How large must the feedback resistor in an SRAM cell be to survive a particle strike?

I have a static memory cell made of two cross-coupled inverters, running at 1.8 V, with a gate capacitance of 3 fF at each inverter input. A particle strike pulls the high node to ground and keeps it there for 300 ps before the node recovers. I want to put a resistor into the feedback path, between the struck node and the gate of the opposite inverter, so that the gate doesn't follow the node in time. How do I derive the smallest resistance that stops the cell from switching? Does it also cover strikes on the other node, and what changes if I put a resistor into both feedback paths?

ANSWER

The resistor and the gate capacitance form an RC low-pass. The cell keeps its bit if the gate voltage is still above the switching threshold Vm when the struck node recovers. With supply Vdd, gate capacitance Cg and recovery time tr, this gives

    R > tr / [Cg ln(Vdd/Vm)],

where ln is the natural logarithm. The derivation follows, then your two further questions, the effect on writing, and the numbers.

1. Circuit and premises

Voltages are measured from ground. Inverter 1 drives node A, and inverter 2 drives node B. Node B is wired directly to the input of inverter 1. Node A reaches the input of inverter 2 through the resistor R; call that input G. The stored bit is

    VA = Vdd,  VB = 0,  VG = Vdd.

The premises are these.

(a) Each inverter is an ideal switch with threshold Vm, where 0 < Vm < Vdd. It demands the output Vdd if its input is below Vm, and the output 0 if its input is above Vm. It responds without delay. A node that no strike or write driver holds takes the demanded value at once.

(b) The gate G draws no steady current. Its capacitance is constant and goes to the two supply rails: a part C1 to ground and a part C2 to Vdd, with Cg = C1 + C2.

(c) R is a linear resistor, and nothing else is connected to G.

(d) The strike begins at t = 0 and holds A at ground for 0 < t < tr, whatever inverter 1 demands and whatever current comes through R. At t = tr it releases A.

2. The equation for the gate voltage

The charge on the gate side of the two capacitances is

    q = C1 VG + C2 (VG − Vdd).

Vdd is constant, so

    dq/dt = (C1 + C2) dVG/dt = Cg dVG/dt.

By (b) and (c), this charge can change through the resistor alone. The current flowing from A to G is (VA − VG)/R. Charge conservation therefore gives

    Cg dVG/dt = (VA − VG)/R.

With the time constant τ = R Cg this reads

    τ dVG/dt + VG = VA.                                  (1)

To solve it for any VA(t), multiply by exp(t/τ)/τ. The left side becomes a total derivative:

    d/dt [exp(t/τ) VG] = exp(t/τ) VA/τ.

Integrate from a starting time t0 to t and multiply by exp(−t/τ):

    VG(t) = VG(t0) exp(−(t − t0)/τ)
            + (1/τ) ∫ from t0 to t of exp(−(t − s)/τ) VA(s) ds.      (2)

Two cases of (2) are needed below. If VA = 0 from t0 on, the integral vanishes and VG decays exponentially. If VA = Vdd from t0 on, the integral gives Vdd [1 − exp(−(t − t0)/τ)], and so

    Vdd − VG(t) = [Vdd − VG(t0)] exp(−(t − t0)/τ).       (3)

3. The gate during the strike

Before the strike VG = Vdd. The capacitor voltage can't jump, because the current through R is finite, so VG = Vdd also holds just after t = 0. With VA = 0, equation (2) gives

    VG(t) = Vdd exp(−t/τ)   for 0 ≤ t ≤ tr.              (4)

This falls steadily. If the hold lasts long enough, VG meets the threshold at the time t1 for which

    Vdd exp(−t1/τ) = Vm.

Dividing by Vdd and taking logarithms gives

    t1 = τ ln(Vdd/Vm) = R Cg ln(Vdd/Vm).                 (5)

Since Vdd > Vm, the logarithm is positive. The time t1 is proportional to R, so a larger resistor postpones the crossing.

4. Which state survives

Case t1 > tr. The gate is above Vm throughout the hold. Inverter 2 keeps B at 0, and inverter 1, whose input is B, keeps demanding Vdd at A. When the strike releases A, the node returns to Vdd. From then on VG rises toward Vdd according to (3), so it never reaches Vm from above. The original bit is kept.

Case t1 < tr. At t1 the gate passes below Vm while A is still held at ground. Inverter 2 now drives B to Vdd. This puts Vdd on the input of inverter 1, which then demands 0 at A. When the strike releases A, the node therefore stays at 0. The gate continues to decay toward 0, and B stays at Vdd. The cell has settled into the opposite bit.

Thus the cell keeps its bit if t1 > tr and loses it if t1 < tr. At t1 = tr the gate sits at Vm at the moment of release, where premise (a) assigns no output; this borderline is left out.

Insert (5) into t1 > tr:

    R Cg ln(Vdd/Vm) > tr.

Both Cg and the logarithm are positive, so dividing by them preserves the inequality:

    R > Rc,   Rc = tr / [Cg ln(Vdd/Vm)].                 (6)

This is the required result. The unit is right, since a second divided by a farad is an ohm. The directions follow too: a longer recovery needs more resistance, a larger gate capacitance needs less, and a threshold closer to Vdd needs more, because the gate then has less voltage to lose.

5. The recovery need not be abrupt

Premise (d) makes A jump back at tr. The protection in (6) also holds for a gradual recovery if tr is read suitably. Replace (d) by two weaker statements: VA is never below ground, and VA is at or above Vm at all times t ≥ tr. After the strike has ended, A settles at the value that inverter 1 demands.

For 0 ≤ t ≤ tr the integral in (2) is not negative, since VA ≥ 0. Hence

    VG(t) ≥ Vdd exp(−t/τ) ≥ Vdd exp(−tr/τ) > Vm,

where the last step is condition (6) in another form. For t ≥ tr, start (2) at t0 = tr and use VA ≥ Vm under the integral:

    VG(t) ≥ VG(tr) exp(−(t − tr)/τ) + Vm [1 − exp(−(t − tr)/τ)]
          = Vm + [VG(tr) − Vm] exp(−(t − tr)/τ)
          > Vm.

The gate stays above the threshold at all times. Inverter 2 never switches, B stays at 0, and inverter 1 never stops demanding Vdd at A. So for a sloped recovery, tr is the time after which the struck node remains at or above Vm, and R > Rc is sufficient.

6. Strikes on the other node, and the other stored bit

Return to the abrupt release of premise (d), and first keep the same stored bit. Let a strike lift the low node B to Vdd and hold it there for tr. B is wired directly to inverter 1, so A drops to 0 at once. The gate G then discharges through R exactly as in (4). At the release, B takes the value that inverter 2 demands. If VG is still above Vm, this is 0; inverter 1 then returns A to Vdd, and the bit survives. If VG has passed below Vm, inverter 2 demands Vdd, and the cell remains in the opposite bit. The condition is again (6). One resistor covers both nodes.

Now take the opposite stored bit: VA = 0, VB = Vdd, VG = 0. A strike may lift A to Vdd, or it may pull B to ground, in which case inverter 1 lifts A to Vdd. Either way G charges from 0, and (3) with t0 = 0 gives

    VG(t) = Vdd [1 − exp(−t/τ)].

The bit survives if VG is still below Vm at t = tr. That requires

    exp(−tr/τ) > 1 − Vm/Vdd = (Vdd − Vm)/Vdd,

or, after taking logarithms and solving for R,

    R > tr / [Cg ln(Vdd/(Vdd − Vm))].                    (7)

To protect both bits against strikes on either node, R has to satisfy (6) and (7). The smaller logarithm sets the larger resistance, so the joint condition is

    R > tr / [Cg ln(Vdd/M)],   M = the larger of Vm and Vdd − Vm.    (8)

The two quantities Vm and Vdd − Vm add up to Vdd, so the larger one is at least Vdd/2. It equals Vdd/2 when Vm = Vdd/2. The bound in (8) is therefore lowest for a threshold at half the supply, where (6), (7) and (8) coincide and become

    R > tr / (Cg ln 2).

A threshold moved off the middle eases the requirement for one stored bit and tightens it for the other.

7. A resistor in both feedback paths

Now put a second resistor R between B and the input of inverter 1. Call that input H, and give it the same capacitance Cg and the same threshold Vm. The original bit has VH = 0. Strike A again, with the abrupt release of premise (d), and write

    v = Vm/Vdd,   x = tr/τ.

If x < ln(1/v), the gate G never reaches the threshold. The argument of section 4 applies, and the bit is kept. So condition (6) is still sufficient. It is no longer necessary, because a crossing at G now has to work its way through the second RC delay before inverter 1 notices.

Suppose G does cross the threshold during the hold, at t1 = τ ln(1/v). B then jumps to Vdd, and H begins to charge from 0. If B stays at Vdd, equation (3) applied to H gives

    VH(t) = Vdd [1 − exp(−(t − t1)/τ)],

which reaches Vm at

    tH = t1 + τ ln(1/(1 − v)) = τ ln(1/[v(1 − v)]).      (9)

If the strike lasts beyond tH, inverter 1 has already changed its demand to 0 when A is released. A stays low, and the bit is lost.

If the strike ends before tH, inverter 1 still demands Vdd at the release, and A returns to Vdd. The gate G then starts at Vdd exp(−x) and rises according to (3):

    VG(t) = Vdd {1 − [1 − exp(−x)] exp(−(t − tr)/τ)}.

It regains the threshold when [1 − exp(−x)] exp(−(t − tr)/τ) = 1 − v, that is, at

    t2 = tr + τ ln([1 − exp(−x)]/(1 − v)).               (10)

There is now a race between G, rising back to Vm at t2, and H, rising to Vm at tH.

If t2 < tH, inverter 2 returns B to 0 before H reaches its threshold. H then decays from below Vm, A stays at Vdd, and G goes on rising. The original bit is restored.

If tH < t2, inverter 1 pulls A to 0 while G is still below Vm. G then falls, B stays at Vdd, and H goes on rising. The bit is lost.

The winning condition t2 < tH, divided by τ and exponentiated, reads

    exp(x) [1 − exp(−x)]/(1 − v) < 1/[v(1 − v)].

Multiply by the positive number 1 − v:

    exp(x) − 1 < 1/v,   hence   exp(x) < 1 + 1/v.        (11)

Condition (11) also sorts the other two cases correctly. When G never crosses, exp(x) < 1/v, which satisfies (11). When the strike outlasts tH, exp(x) > 1/[v(1 − v)]. Since (1 + v)(1 − v) = 1 − v² < 1, this is larger than (1 + v)/v = 1 + 1/v, so (11) is violated, as it should be.

Taking logarithms in (11) and restoring x = tr/(R Cg) gives

    R > Rd,   Rd = tr / [Cg ln(1 + Vdd/Vm)].             (12)

Because 1 + Vdd/Vm exceeds Vdd/Vm, Rd is smaller than Rc. Between Rd and Rc, inverter 2 does switch for a while, yet the cell with two resistors recovers its bit. If you want inverter 2 not to switch at all, use (6) for this cell as well.

8. What the resistor does to writing

Go back to the cell with one resistor. To overwrite the original bit, let the write drivers hold A at 0 and B at Vdd for a time tw. The gate G discharges through R according to (4), just as it does in a strike.

If the drivers let go while VG is above Vm, inverter 2 returns B to 0, inverter 1 returns A to Vdd, and the old bit comes back. A successful write therefore needs

    tw > R Cg ln(Vdd/Vm).                                (13)

For a resistor that satisfies (6), the right side of (13) is larger than tr. The write pulse must thus last longer than the strike that the cell is built to survive. This follows from the mechanism itself: at the gate, a write and a strike produce the same decay, and their duration tells them apart.

9. Your numbers

Take Vdd = 1.8 V, Cg = 3 fF and tr = 300 ps, with an assumed threshold Vm = 0.9 V, half the supply. The results belong to this model cell. First,

    tr/Cg = 100 kΩ,   ln(Vdd/Vm) = ln 2 = 0.693.

Equation (6) then gives the smallest resistance for the cell with one resistor:

    Rc = 144 kΩ.

Since the threshold is at half the supply, this value covers both stored bits and strikes on either node, provided that none holds its node longer than tr.

How does the smallest resistance change if the threshold is not at half the supply? The plot shows the bounds (6) and (7) for the two stored bits against Vm, for one resistor and with Vdd = 1.8 V, Cg = 3 fF and tr = 300 ps held fixed. To protect both bits, R must lie above the higher of the two curves, and this requirement is lowest where they cross, at Vm = Vdd/2.

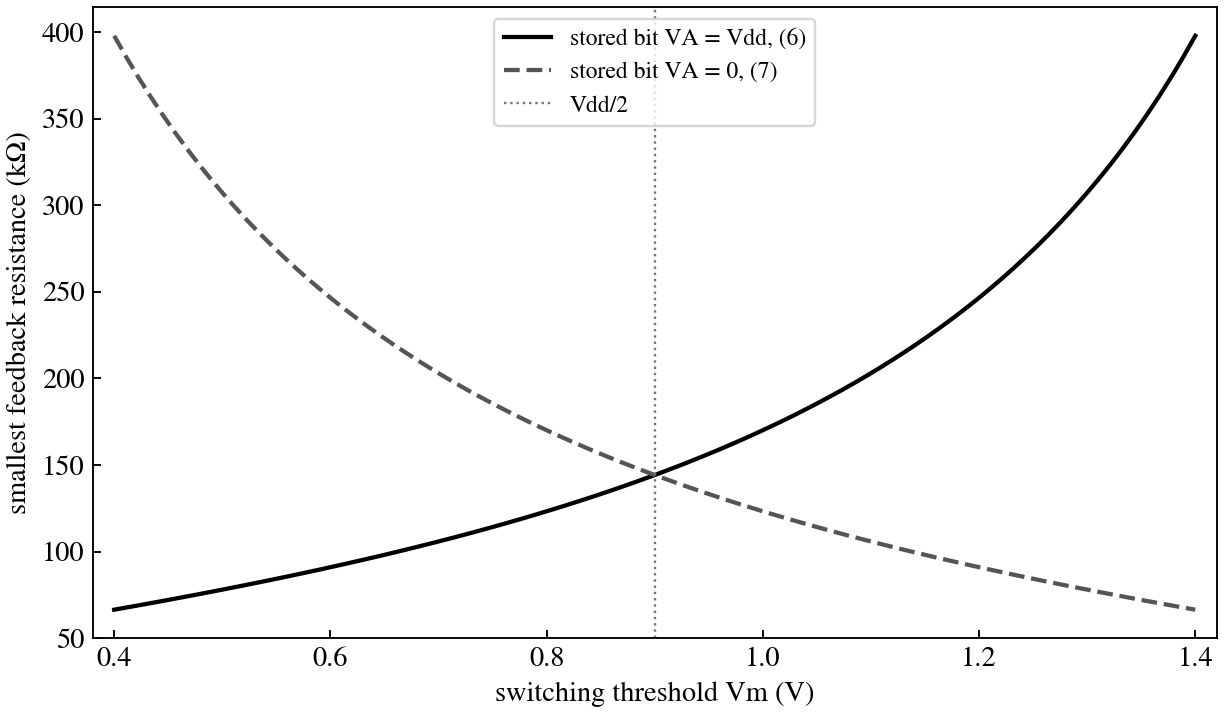

As a check, choose an assumed resistor of 200 kΩ, which is above Rc. Its time constant is 600 ps. At the end of the strike the gate is at

    VG(tr) = 1.09 V,

which is above Vm, so the bit is kept. By (13), a write to this cell has to last longer than 416 ps.

With a resistor in both paths, (12) lowers the limit to

    Rd = 91.0 kΩ.

An assumed value of 120 kΩ lies between the two limits and shows the difference. The gate G falls below the threshold at t1 = 250 ps and is at 0.782 V when the strike ends. With one resistor the bit is lost. With two, G regains the threshold at t2 = 344 ps, before H would reach it at tH = 499 ps, and the bit returns.

For the model cell with a single feedback resistor and the assumed threshold Vm = 0.9 V, the answer is therefore R > 144 kΩ.